Start with the black curve in panel (a), the Coulomb repulsion between two electrons, which diverges where they meet. Correlation theory can remove this divergence by building a term $\tfrac12 r_{12}$ times the uncorrelated pair function $f$ into the wave function. Wherever the kinetic energy differentiates the factor $\tfrac12 r_{12}$, it produces two terms: $-f/r_{12}$, which cancels the repulsion, and $U_{12}f=-\partial f/\partial r_{12}$, taken at fixed midpoint and direction, which replaces it.

The coloured lines show this replacement, divided by $f$, for two model Gaussian pairs, evaluated from exact formulas. Both start at zero, and the tighter pair ($a=4$, in bohr$^{-2}$) has the steeper line.

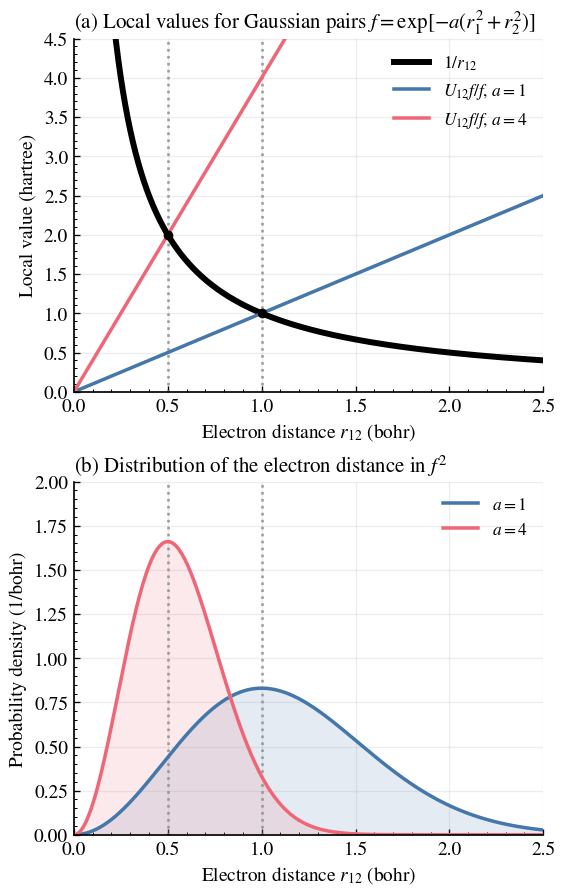

Now follow each dotted line from a crossing in (a) down into (b). It meets the maximum of the matching distance distribution. That distribution is proportional to $r_{12}^2f^2$, so its logarithmic slope is

$$2\left(\frac{1}{r_{12}}-\frac{U_{12}f}{f}\right).$$

Left of the crossing, black lies above colour and the probability rises; right of it, the probability falls. The vertical gap in (a) therefore steers the curve in (b).

**Prediction: loosen the pair to $a=\tfrac14$.** The black curve stays put, since the charges are unchanged. From red to blue, $a$ drops fourfold and the crossing distance doubles. Another fourfold drop should double it again, so the new crossing slides down the black curve to 2 bohr.

In (b), the new distribution should peak directly below that crossing. It is the blue curve stretched twofold in distance and, to keep its area at one, halved in height. Its value at the right edge of the frame is thus half the blue value at 1.25 bohr. Read that off and compare it with half the blue maximum: the new curve should leave the frame at almost nine-tenths of its peak height, where blue has nearly died out.